Dear colleague,

When you repack a powder and measure the same line again, a different set of grains reflects. I shall derive the relative standard deviation of the integrated intensity I over such repackings,

σ/⟨I⟩ = √(⟨v²⟩/⟨v⟩²) / √N,   N = m (nA/μ)(ΔΩ/4π).   (1)

Here v is the volume of a grain, n the number of grains per unit volume, m the effective multiplicity of the line, A the cross-section of the beam, μ the linear attenuation coefficient of the powder and ΔΩ the solid angle of accepted plane normals. The first route counts reflecting grains. The second integrates the correlation function of the pole density of a fixed bed of grains, and gives (1) with a further factor √(1 − mΔΩ/4π), which I shall account for.

The model

Take a flat, stationary, single-phase specimen that fills the half-space of depths z > 0. Its packing fraction φ and its normalised distribution of grain volumes P(v) do not depend on position. Then n = φ/⟨v⟩, and I set μ = φμₛ, where μₛ is the attenuation coefficient of the solid.

A uniform monochromatic beam enters and leaves at the Bragg angle θ to the surface, so at each depth it lights an area A/sin θ. The path to depth z and back is 2z/sin θ. I treat each grain as a point in a smoothly absorbing medium, which gives it the weight

w = exp(−z/ℓ),   ℓ = sin θ/(2μ).

Two integrals over the lit volume will be needed:

V₁ = ∫w dV = (A/sin θ)ℓ = A/(2μ),
V₂ = ∫w² dV = (A/sin θ)ℓ/2 = A/(4μ).   (2)

The line consists of M reflections with the same spacing. Their unit normals in the crystal are eⱼ, with opposite senses counted separately, and their strengths fⱼ are proportional to the squared moduli of the structure factors. Define

S₁ = Σ fⱼ,   S₂ = Σ fⱼ²,   m = S₁²/S₂.   (3)

For equal strengths m is the ordinary multiplicity M.

A normal contributes during the scan of the line if it points into a window W of solid angle ΔΩ, and I take the efficiency to be constant across W. The angular diameter of W is taken to be smaller than the smallest angle between two of the normals. Write q = ΔΩ/4π.

Each grain is a single crystal that scatters kinematically, hence in proportion to its volume. If grain i has the orientation given by the rotation Rᵢ, then

I = K Σᵢ wᵢvᵢ Σⱼ fⱼ χ(Rᵢeⱼ),   (4)

where χ is 1 inside W and 0 outside, and K is a constant. The rotations are uniformly distributed and independent of the positions and volumes.

First route: counting the reflecting grains

Let the grain centres form a Poisson process of density n, and let each grain draw its volume and orientation independently of the others. A given normal falls in W with probability q. Two normals of one grain cannot both do so, because W is too narrow.

Sort the reflecting grains into classes by the volume element dV that holds them, by their size interval dv and by the index j of the normal in W. The classes are mutually exclusive. By the marking theorem for Poisson processes their populations are independent Poisson variables, with means

ν = n q P(v) dv dV.

Each member of a class adds x = Kwvfⱼ to the intensity. For a population k and a parameter s ≥ 0,

⟨exp(−sxk)⟩ = Σₖ exp(−ν) (νᵏ/k!) exp(−sxk) = exp[ν(exp(−sx) − 1)].

The factors of independent classes multiply, so their logarithms add:

ln⟨exp(−sI)⟩ = nq Σⱼ ∫dV ∫dv P(v) [exp(−sKwvfⱼ) − 1].   (5)

The left side is the cumulant expansion −s⟨I⟩ + s²σ²/2 − …. Expanding the right side and comparing the coefficients of s and s² gives

⟨I⟩ = K n q S₁ ⟨v⟩ V₁,
σ² = K² n q S₂ ⟨v²⟩ V₂.   (6)

The constant K drops out of the ratio:

σ²/⟨I⟩² = (⟨v²⟩/⟨v⟩²) / (m q n V₁²/V₂).

By (2), V₁²/V₂ = A/μ, and this is (1).

The volume that governs the fluctuation, A/μ, is therefore twice the volume V₁ that governs the mean. It is the volume of a lit layer of thickness 2ℓ. For equal strengths, N is the mean of the Poisson number of reflecting grains in that layer.

Second route: correlations of the pole density

Now hold all positions and volumes fixed, in any arrangement, and let the orientations be random and independent in pairs. The bed is described by two sums,

T₁ = Σᵢ wᵢvᵢ,   T₂ = Σᵢ wᵢ²vᵢ².

On the sphere of directions u, define the weighted pole density

ρ(u) = Σᵢ wᵢvᵢ Σⱼ fⱼ δ(u − Rᵢeⱼ),

where the delta function integrates to 1 over the sphere. By (4), I is K times the integral of ρ over W. Each Rᵢeⱼ is uniform on the sphere, so each delta function averages to 1/4π. Hence ⟨ρ⟩ = T₁S₁/4π and

⟨I⟩ = K T₁ q S₁.   (7)

Next form the covariance Γ(u, u′) = ⟨ρ(u)ρ(u′)⟩ − ⟨ρ⟩². Terms from two different grains cancel, since their orientations are independent. Within one grain, a normal paired with itself gives

⟨δ(u − Reⱼ) δ(u′ − Reⱼ)⟩ = δ(u − u′)/4π.

The pairs of different normals, with their strengths, add up to a term X(u, u′). A rotation preserves angles, so X vanishes unless the angle between u and u′ equals the angle between two different normals. Subtracting the squared mean of each grain and summing over the grains, we have

Γ(u, u′) = T₂ [S₂ δ(u − u′)/4π + X(u, u′) − (S₁/4π)²].

The variance of I is K² times the integral of Γ with both u and u′ in W. The first term in the bracket gives S₂q. The second gives zero, because no two points of W are far enough apart. The third gives −S₁²q². Thus

σ² = K² T₂ (qS₂ − q²S₁²),   (8)

and division by the square of (7) yields

σ²/⟨I⟩² = (T₂/T₁²)(1 − mq)/(mq).   (9)

Finally take the bed to be homogeneous, in the sense that the sums may be replaced by their integrals: T₁ = n⟨v⟩V₁ and T₂ = n⟨v²⟩V₂. Then T₂/T₁² = (⟨v²⟩/⟨v⟩²) μ/(nA), and

σ²/⟨I⟩² = (⟨v²⟩/⟨v⟩²)(1 − mq)/N.   (10)

To leading order in mq this is (1).

What each route assumes

Both routes rest on (2) and (4). They assume kinematic scattering, point-like grains in a thick and smoothly absorbing specimen, no preferred orientation, a narrow window of constant efficiency and a finite ⟨v²⟩.

The first route adds that the positions are Poissonian and that all grains are mutually independent. Its grains may therefore overlap, and the amount of material in the beam fluctuates. In return, (5) fixes the whole distribution of I.

The second route needs pairwise independence of the orientations and, up to (9), no statistical premise about positions. Equation (9) thus holds for a bed of hard grains in contact. Homogeneity enters in the step to (10), and the amount of material in the beam does not fluctuate.

That last difference accounts for the factor 1 − mq. Let the bed of the second route itself be drawn from the Poisson process. By the law of total variance, σ² is the mean of (8) plus the variance of (7). The argument that led to (6), applied to all grains with unit strength, gives T₁ the variance n⟨v²⟩V₂. The variance of (7) is then K²q²S₁²n⟨v²⟩V₂, which cancels the negative term in the mean of (8) and restores (6).

Grain size and counting time

Since n/μ = 1/(μₛ⟨v⟩), equation (1) can be written

σ²/⟨I⟩² = 4πμₛ (⟨v²⟩/⟨v⟩) / (mAΔΩ).   (11)

At fixed A and ΔΩ, neither the packing fraction nor the Bragg angle appears. The size that matters is ⟨v²⟩/⟨v⟩, the volume-weighted mean grain volume. For equal spheres of diameter D it is πD³/6, so

σ/⟨I⟩ = √[2π²μₛD³/(3mAΔΩ)],   (12)

which scales as D^(3/2) (μₛ/m)^(1/2).

Choose K so that I is a count rate, and let there be no background. For a given specimen, the count C in a time t is Poisson with mean tI. Over repackings, the law of total variance gives Var C = t⟨I⟩ + t²σ², or

Var C/⟨C⟩² = 1/⟨C⟩ + σ²/⟨I⟩².   (13)

Longer counting reduces the first term and leaves the second unchanged. For equal grains the two terms are equal when you have collected ⟨C⟩ = N counts.

The quartz 101 line

The compiled lattice constants of α-quartz at 298 K are a = 4.9137 Å and c = 5.4047 Å (Sutter 2016). The spacing follows from 1/d² = 4/(3a²) + 1/c² and is d = 3.34 Å. At a wavelength λ = 0.71 Å, Bragg's law λ = 2d sin θ gives θ = 6.10°.

In the space group P3₁21 or P3₂21, this spacing belongs to two families of six normals, 101 and 011, which are not related by symmetry. If their strengths are in the ratio r, (3) gives

m = 6(1 + r)²/(1 + r²),

which lies between 6 and 12. The twelve normals make an angle ψ with the positive or negative c axis, where tan ψ = 2c/(√3 a), and their azimuths are π/3 apart. Neighbours on the same side of the basal plane are separated by an angle γ with cos γ = cos²ψ + ½ sin²ψ, so γ = 46.3°. Neighbours across that plane are separated by π − 2ψ, or 76.4°.

The remaining inputs are assumed parameters of a model powder and instrument, so the errors below are the model's. I assume r = 0.5, μₛ = 10 cm⁻¹, φ = 0.5, A = 4 mm² and a window with ΔΩ = 0.0002 sr and an angular diameter of 6°. This diameter is smaller than both separations, as required.

Then m = 10.8, and ℓ = 106 μm, which exceeds each grain diameter below. The product mq is 1.72 × 10⁻⁴, so the values of σ/⟨I⟩ from the two routes differ by the fraction 1 − √(1 − mq) = 8.6 × 10⁻⁵. For equal spheres, (1) and (12) give

D = 5 μm:  N = 1.05 × 10⁴,  σ/⟨I⟩ = 0.98 %
D = 15 μm:  N = 389,  σ/⟨I⟩ = 5.1 %
D = 40 μm:  N = 20.5,  σ/⟨I⟩ = 22 %

If a volume fraction y of the finest powder is replaced by the coarsest grains, ⟨v²⟩/⟨v⟩ becomes (1 − y) times the small grain volume plus y times the large one. For y = 1 %, (11) raises the error from 0.98 % to 2.4 %.

Solving (12) for the diameter at which the error equals a target ε gives D = [3mAΔΩε²/(2π²μₛ)]^(1/3). To keep the particle error of this model at or below ε = 1 %, you need equal grains no larger than 5.1 μm, whatever your counting time.

The error levels off as the fine grains shrink if a few coarse ones remain, whereas for equal spheres it keeps falling as D^(3/2). The plot shows σ/⟨I⟩ from (11) against the diameter D of the fine grains, with the model parameters above, for equal spheres and for volume fractions y = 0.1 % and 1 % of 40 μm grains. At the larger fraction the floor is 2.2 %, so you cannot reach the target by reducing the fine grains alone.

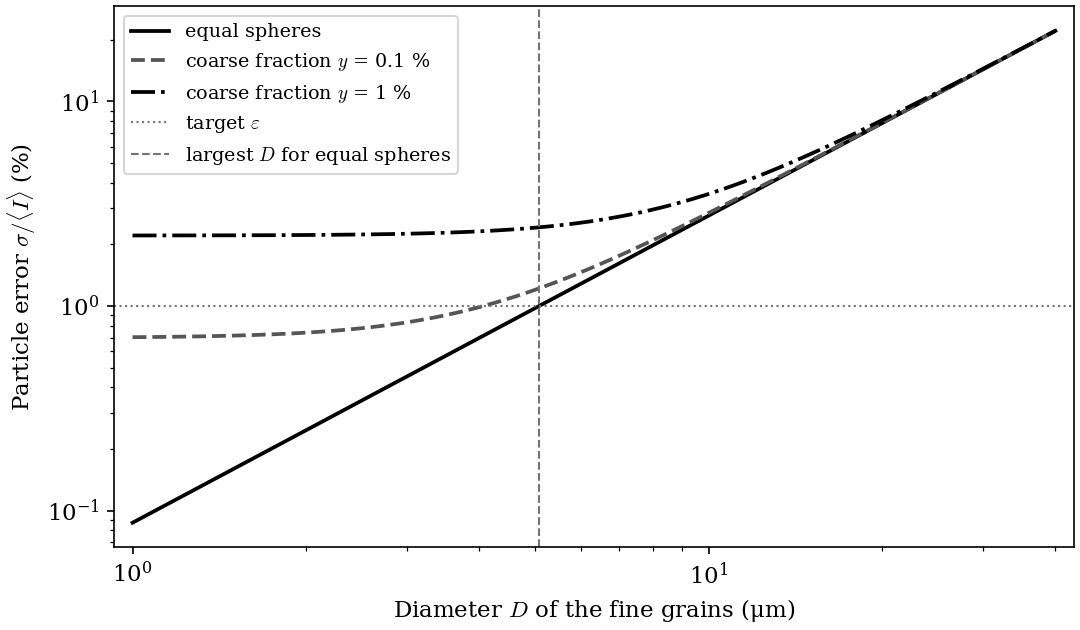

